\section*{The Williams singularity exponent of a sharp notch}

\textbf{Student.} A notch of 30$^\circ$ opening is sawn into a plate of silicon dioxide glass, and the plate is pulled so that the notch opens. I expect the stress near the tip to depend on the load, on the size of the plate and on its modulus. How can the opening angle fix anything by itself?

\textbf{Lecturer.} It fixes the power of the distance from the tip. The load and the size enter through an amplitude in front of that power. To prove this I need four premises.
\begin{enumerate}
\item The plate is modelled as homogeneous, isotropic and linearly elastic, with Young's modulus $E>0$ and Poisson's ratio $-1<\nu<1/2$. Strains are small, the plate is at rest in plane stress, and there are no body forces.
\item The tip is sharp. Near it the two faces are straight and free of traction. Polar coordinates $(r,\theta)$ start at the tip, with $\theta=0$ along the bisector into the solid. The solid fills $-\alpha<\theta<\alpha$ with $\pi<2\alpha\le 2\pi$, so the opening angle is $\omega=2\pi-2\alpha$. A crack is the case $\alpha=\pi$.
\item The stress is symmetric about the bisector: $\sigma_{rr}$ and $\sigma_{\theta\theta}$ are even in $\theta$, and $\sigma_{r\theta}$ is odd.
\item Near the tip the stress is a finite sum of terms $r^{\lambda-1}g_{ij}(\theta)$, with smooth $g_{ij}$, plus a remainder that stays bounded as $r\to0$. Each term by itself obeys the elastic equations, the face conditions and the symmetry, and has finite strain energy near the tip.
\end{enumerate}
The exponent $\lambda$ may be complex. The stress is then the real part of the term.

\textbf{Student.} The fourth premise looks like the answer put in by hand.

\textbf{Lecturer.} It supplies the form and leaves $\lambda$ open. The form suits the geometry: replacing $r$ by $cr$ maps the infinite sector onto itself, and it multiplies $r^{\lambda-1}$ by the constant $c^{\lambda-1}$. The equations and the faces must now select $\lambda$.

\textbf{Student.} Then why not a huge negative exponent? A stronger singularity should dominate everything else.

\textbf{Lecturer.} The finite energy forbids it. In plane stress the energy density is
\begin{equation}
w=\frac{1}{2E}\left[\sigma_{rr}^2+\sigma_{\theta\theta}^2-2\nu\sigma_{rr}\sigma_{\theta\theta}+2(1+\nu)\sigma_{r\theta}^2\right],
\end{equation}
which is positive for every nonzero stress, because $|\nu|<1$. Write $\lambda=p+iq$ and $s=\ln r$. The stress of one term is $r^{p-1}$ times a function that depends on $r$ through the phase $qs$. Hence the integral of $w$ over $\theta$ is $r^{2p-2}P(s)$, where $P$ is bounded, nonnegative and not identically zero. It is periodic in $s$ for $q\ne0$ and constant for $q=0$. With $r\,dr=r^2ds$, the energy per unit thickness inside radius $\rho$ is
\begin{equation}
U=\int_{-\infty}^{\ln\rho}e^{2ps}P(s)\,ds .
\end{equation}
For $p>0$ the exponential makes this integral converge. For $p\le0$ the exponential is at least 1 on the whole range $s\le0$, and the infinitely many periods of $P$ add up to infinity. So
\begin{equation}
\operatorname{Re}\lambda>0 .
\label{energy}
\end{equation}

\textbf{Student.} So a singular stress is allowed, as long as the real part of $\lambda$ lies between 0 and 1. What about the elastic equations? There are three stress components and two equilibrium equations.

\textbf{Lecturer.} The Airy function $\phi$ takes care of equilibrium. In Cartesian components put
\begin{equation}
\sigma_{xx}=\phi_{,yy},\qquad \sigma_{yy}=\phi_{,xx},\qquad \sigma_{xy}=-\phi_{,xy},
\label{airy}
\end{equation}
where a comma marks a partial derivative. Then $\sigma_{xx,x}+\sigma_{xy,y}=\phi_{,xyy}-\phi_{,xyy}=0$, and the second equilibrium equation holds in the same way. Conversely, the sector without its tip is simply connected, so every stress in equilibrium there has such a $\phi$.

\textbf{Student.} Equilibrium alone does not know that the strains come from a displacement.

\textbf{Lecturer.} That is the compatibility condition, $\varepsilon_{xx,yy}+\varepsilon_{yy,xx}=2\varepsilon_{xy,xy}$, with $\varepsilon_{xy}$ the tensor shear strain. In a simply connected region it is sufficient for a single-valued displacement. Hooke's law in plane stress reads
\begin{equation}
E\varepsilon_{xx}=\sigma_{xx}-\nu\sigma_{yy},\quad
E\varepsilon_{yy}=\sigma_{yy}-\nu\sigma_{xx},\quad
E\varepsilon_{xy}=(1+\nu)\sigma_{xy}.
\end{equation}
Insert this and \eqref{airy} into the compatibility condition:
\begin{equation}
\phi_{,yyyy}-2\nu\phi_{,xxyy}+\phi_{,xxxx}=-2(1+\nu)\phi_{,xxyy}.
\end{equation}
The terms with $\nu$ cancel, and what remains is the biharmonic equation
\begin{equation}
\phi_{,xxxx}+2\phi_{,xxyy}+\phi_{,yyyy}=\nabla^2\nabla^2\phi=0 .
\label{biharm}
\end{equation}

\textbf{Student.} So both $E$ and $\nu$ have gone. They could return through the boundary conditions.

\textbf{Lecturer.} Here the faces prescribe stresses, and stresses are derivatives of $\phi$ without elastic constants. We need them in polar components. Equation \eqref{airy} says that the stress tensor is $(\nabla^2\phi)$ times the unit tensor, minus the tensor of second derivatives of $\phi$. In the polar basis the latter has the components $\phi_{,rr}$, $\phi_{,r}/r+\phi_{,\theta\theta}/r^2$ and $(\phi_{,\theta}/r)_{,r}$. Its trace is $\nabla^2\phi$, so
\begin{equation}
\sigma_{rr}=\frac{\phi_{,r}}{r}+\frac{\phi_{,\theta\theta}}{r^2},\qquad
\sigma_{\theta\theta}=\phi_{,rr},\qquad
\sigma_{r\theta}=-\frac{\partial}{\partial r}\left(\frac{\phi_{,\theta}}{r}\right).
\label{polar}
\end{equation}

\textbf{Student.} You assumed powers for the stress. Does $\phi$ have to be a power as well?

\textbf{Lecturer.} Up to parts that carry no stress, yes. Integrate $\phi_{,rr}=r^{\lambda-1}g_{\theta\theta}(\theta)$ twice over $r$. By \eqref{energy} neither $\lambda$ nor $\lambda+1$ vanishes, so
\begin{equation}
\phi=r^{\lambda+1}F(\theta)+r\,c_1(\theta)+c_0(\theta),\qquad F=\frac{g_{\theta\theta}}{\lambda(\lambda+1)} .
\end{equation}
The function $c_0$ adds $c_0'/r^2$ to $\sigma_{r\theta}$. This power differs from $r^{\lambda-1}$, so $c_0'=0$. The function $c_1$ adds $(c_1+c_1'')/r$ to $\sigma_{rr}$, and this power differs too, so $c_1$ is a combination of $\cos\theta$ and $\sin\theta$. Then $r c_1$ is linear in $x$ and $y$, and it gives no stress, just like the constant $c_0$. We drop both and keep
\begin{equation}
\phi=r^{\lambda+1}F(\theta).
\label{sep}
\end{equation}

\textbf{Student.} If $\lambda$ is complex, the physical stress is a real part. May I still impose the conditions on the complex function?

\textbf{Lecturer.} You may. For $q\neq0$ the phase $q\ln r$ takes every value as $r$ varies. A real part $\operatorname{Re}(Cr^{iq})$ that vanishes for all $r$ therefore has $C=0$. For real $\lambda$ we take $F$ real, and the question does not arise.

Now apply the Laplacian to \eqref{sep}. The radial derivatives give $(\lambda+1)\lambda+(\lambda+1)=(\lambda+1)^2$, hence
\begin{equation}
\nabla^2\phi=r^{\lambda-1}\left[F''+(\lambda+1)^2F\right].
\end{equation}
A second Laplacian acts on the power $\lambda-1$ and gives the factor $(\lambda-1)^2$:
\begin{equation}
\left[\frac{d^2}{d\theta^2}+(\lambda-1)^2\right]\left[\frac{d^2}{d\theta^2}+(\lambda+1)^2\right]F=0 .
\end{equation}

\textbf{Student.} A fourth-order equation has four solutions. I count $\cos(\lambda\pm1)\theta$ and $\sin(\lambda\pm1)\theta$.

\textbf{Lecturer.} Symmetry removes the odd ones. By \eqref{polar} and \eqref{sep},
\begin{equation}
\sigma_{\theta\theta}=\lambda(\lambda+1)r^{\lambda-1}F,\qquad
\sigma_{r\theta}=-\lambda r^{\lambda-1}F' .
\label{stress}
\end{equation}
Since $\sigma_{\theta\theta}$ is even and $\lambda(\lambda+1)\neq0$, the function $F$ is even:
\begin{equation}
F=A\cos(\lambda+1)\theta+B\cos(\lambda-1)\theta .
\label{mode}
\end{equation}

\textbf{Student.} At $\lambda=1$ your second cosine is a constant and the matching sine is zero. You have lost a solution there.

\textbf{Lecturer.} At $\lambda=1$ the missing solution is $F=\theta$. It is odd, so symmetry removes it as well, and \eqref{mode} holds for every $\lambda$ with positive real part.

The face at $\theta=\alpha$ is free of traction, so $\sigma_{\theta\theta}$ and $\sigma_{r\theta}$ vanish there. By \eqref{stress} this means $F(\alpha)=0$ and $F'(\alpha)=0$. The other face repeats these conditions, because $F$ is even. Written out,
\begin{align}
A\cos(\lambda+1)\alpha+B\cos(\lambda-1)\alpha&=0,\label{face1}\\
A(\lambda+1)\sin(\lambda+1)\alpha+B(\lambda-1)\sin(\lambda-1)\alpha&=0.\label{face2}
\end{align}

\textbf{Student.} And $A=B=0$ solves them for any $\lambda$.

\textbf{Lecturer.} That solution has no stress. A nonzero one exists exactly when the determinant $D$ of the two equations vanishes. Put $a=(\lambda+1)\alpha$ and $b=(\lambda-1)\alpha$. Then
\begin{align}
D&=(\lambda-1)\cos a\sin b-(\lambda+1)\sin a\cos b\nonumber\\
&=\lambda\sin(b-a)-\sin(a+b)\nonumber\\
&=-\lambda\sin2\alpha-\sin2\lambda\alpha .
\end{align}
The exponents of the symmetric terms are therefore the roots of
\begin{equation}
\boxed{\;\sin(2\lambda\alpha)+\lambda\sin(2\alpha)=0,\qquad \operatorname{Re}\lambda>0.\;}
\label{williams}
\end{equation}

\textbf{Student.} This equation has many roots, and some may be complex. Picking the smallest positive one sounds arbitrary. A complex root with a smaller real part would beat it.

\textbf{Lecturer.} So let us locate all the roots. Put
\begin{equation}
z=2\lambda\alpha,\qquad \kappa=-\frac{\sin2\alpha}{2\alpha},\qquad\text{so that}\qquad \sin z=\kappa z .
\label{zeq}
\end{equation}
Since $\pi<2\alpha\le2\pi$, the sine of $2\alpha$ is not positive, and $0\le\kappa<1/\pi$.

Take real $z$ first. The derivative of $\sin z/z$ is $(z\cos z-\sin z)/z^2$. Its numerator vanishes at $z=0$ and has the derivative $-z\sin z$, which is negative for $0<z<\pi$. Hence $\sin z/z$ falls steadily from 1 to 0 on $0<z\le\pi$, and it equals $\kappa$ at exactly one point $z_1$ there.

\textbf{Student.} And beyond $\pi$?

\textbf{Lecturer.} For $\pi<z<2\pi$ the sine is negative while $\kappa z$ is not, so there is no root. Every further real root has $z\ge2\pi$, and therefore $\lambda=z/(2\alpha)\ge1$.

Now take $z=x+iy$ with $x>0$ and $y\ne0$. The real and imaginary parts of \eqref{zeq} are
\begin{equation}
\sin x\cosh y=\kappa x,\qquad \cos x\sinh y=\kappa y .
\label{parts}
\end{equation}
If $\kappa=0$, the first equation requires $\sin x=0$ and the second $\cos x=0$, which is impossible. If $\kappa>0$, both $\sin x$ and $\cos x$ are positive, because $y/\sinh y>0$. So either $0<x<\pi/2$ or $x>2\pi$.

\textbf{Student.} The first interval is the dangerous one. It would give a real part below that of your root.

\textbf{Lecturer.} It is empty. In that interval $\sin x/x$ exceeds its value $2/\pi$ at the right end, because the function falls. The first equation in \eqref{parts}, however, requires $\sin x/x=\kappa/\cosh y<1/\pi$. This is a contradiction, so every complex root has $x>2\pi$ and $\operatorname{Re}\lambda>1$.

The result is that one term is singular. Its exponent is $\lambda_1=z_1/(2\alpha)$, the smallest positive root of \eqref{williams}. All other terms have $\operatorname{Re}\lambda\ge1$ and stay bounded at the tip.

\textbf{Student.} You have shown that the other terms are not singular. You have not shown that $\lambda_1$ is below 1.

\textbf{Lecturer.} We have $z_1\le\pi<2\alpha$, so $\lambda_1<1$. There is a lower bound too. Compare $\sin z/z$ at $z=\alpha$ with $\kappa$:
\begin{equation}
\frac{\sin\alpha}{\alpha}-\kappa=\frac{\sin\alpha\,(1+\cos\alpha)}{\alpha}\ge0 .
\label{bound}
\end{equation}
The function has not yet fallen below $\kappa$ at $z=\alpha$, so $z_1\ge\alpha$. Together,
\begin{equation}
\frac12\le\lambda_1<1 .
\label{range}
\end{equation}
Equality on the left requires $\sin\alpha(1+\cos\alpha)=0$, and in our range this means $\alpha=\pi$. So the crack has $\lambda_1=1/2$ and a stress that varies as $r^{-1/2}$. Every notch with a nonzero opening has a weaker singularity.

\textbf{Student.} One more objection. A term may exist and still vanish on the bisector, straight ahead of the tip. Then the power would be invisible where I want to use it.

\textbf{Lecturer.} Suppose $F(0)=0$ for the singular term. Then $B=-A$, and
\begin{equation}
F=A\left[\cos(\lambda_1+1)\theta-\cos(\lambda_1-1)\theta\right]=-2A\sin\lambda_1\theta\,\sin\theta .
\end{equation}
For $\alpha<\pi$ we have $\sin\alpha\ne0$. Also $0<\lambda_1\alpha=z_1/2\le\pi/2$, so $\sin\lambda_1\alpha\neq0$. The face condition $F(\alpha)=0$ then forces $A=0$, and the term is gone. Hence $F(0)\ne0$ for a notch with a nonzero opening.

\textbf{Student.} You excluded the crack, where $\sin\alpha=0$.

\textbf{Lecturer.} For the crack we need the ratio of the coefficients. By \eqref{range}, $0<(1-\lambda_1)\alpha\le\pi/2$, so the coefficient of $B$ in \eqref{face2} is not zero, and
\begin{equation}
\frac{B}{A}=-\frac{(\lambda_1+1)\sin(\lambda_1+1)\alpha}{(1-\lambda_1)\sin(1-\lambda_1)\alpha} .
\label{ratio}
\end{equation}
With $\alpha=\pi$ and $\lambda_1=1/2$ this gives $B=3A$, and
\begin{equation}
F=A\left(\cos\frac{3}{2}\theta+3\cos\frac{1}{2}\theta\right)=4A\cos^3\frac{\theta}{2} .
\end{equation}
It equals $4A$ on the bisector, and both $F$ and $F'$ vanish at $\theta=\pm\pi$, as the faces demand.

We can therefore define an amplitude $K$ by the opening stress on the bisector, without a factor $\sqrt{2\pi}$:
\begin{equation}
\sigma_{\theta\theta}(r,\theta)=K\,r^{\lambda_1-1}\,\frac{F(\theta)}{F(0)}+\text{bounded terms} .
\label{final}
\end{equation}
If $K\ne0$, the symmetric stress varies as $r^{\lambda_1-1}$ to leading order as $r\to0$. The load and the shape of the whole plate enter through $K$ and the bounded terms. The angle sets $\lambda_1$.

\textbf{Student.} Then let me do the sawn plate. The opening is 30$^\circ$, so the half angle of the solid is $\alpha=$ 165$^\circ$. From \eqref{zeq} I get $\kappa=$ 0.0868.

\textbf{Lecturer.} Convert $\alpha$ to radians in the denominator of $\kappa$, and look for the root between 0 and $\pi$.

\textbf{Student.} I did. The root is $z_1=$ 2.888, and dividing by $2\alpha$ gives $\lambda_1=$ 0.5015. The stress varies as $r$ to the power $-$0.4985. I expected a much larger departure from the crack.

\textbf{Lecturer.} Put it into stresses. Treat the tip as sharp, set the bounded terms in \eqref{final} to zero, and take an assumed opening stress of 2 MPa on the bisector at a distance of 1 mm. What is the stress at 0.01 mm?

\textbf{Student.} The amplitude cancels in the ratio:
\begin{equation}
\sigma_{\theta\theta}(r_2,0)=\sigma_{\theta\theta}(r_1,0)\left(\frac{r_1}{r_2}\right)^{1-\lambda_1}.
\end{equation}
With $r_1=$ 1 mm and $r_2=$ 0.01 mm the notch gives 19.87 MPa. A crack with the same stress at $r_1$ gives 20.00 MPa at $r_2$.

\textbf{Lecturer.} So in this model the notch stress at $r_2$ is lower than the crack stress by 0.67 percent. The assumed stress scales both values and leaves this percentage unchanged.

The exponent $\lambda_1$ is plotted here against the opening angle $\omega$, with the crack value 1/2 and your opening of 30$^\circ$ marked. The curve leaves the crack value so slowly that your notch still lies almost on it. Only at much wider openings does it climb clearly, towards 1 as the two faces approach a straight edge.

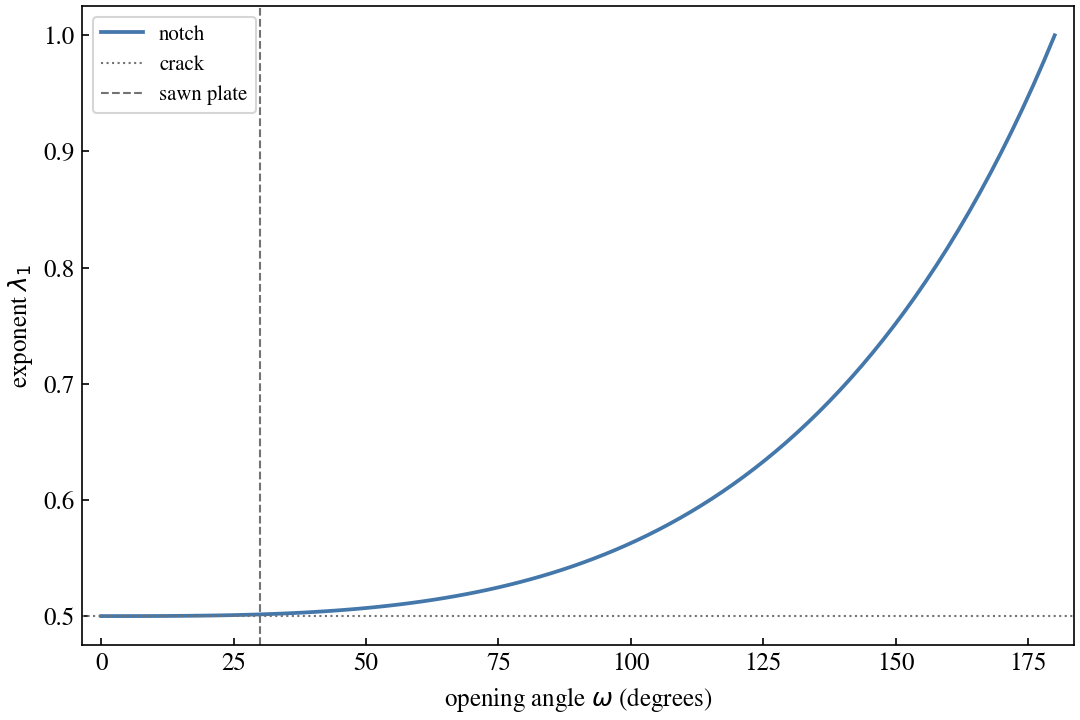

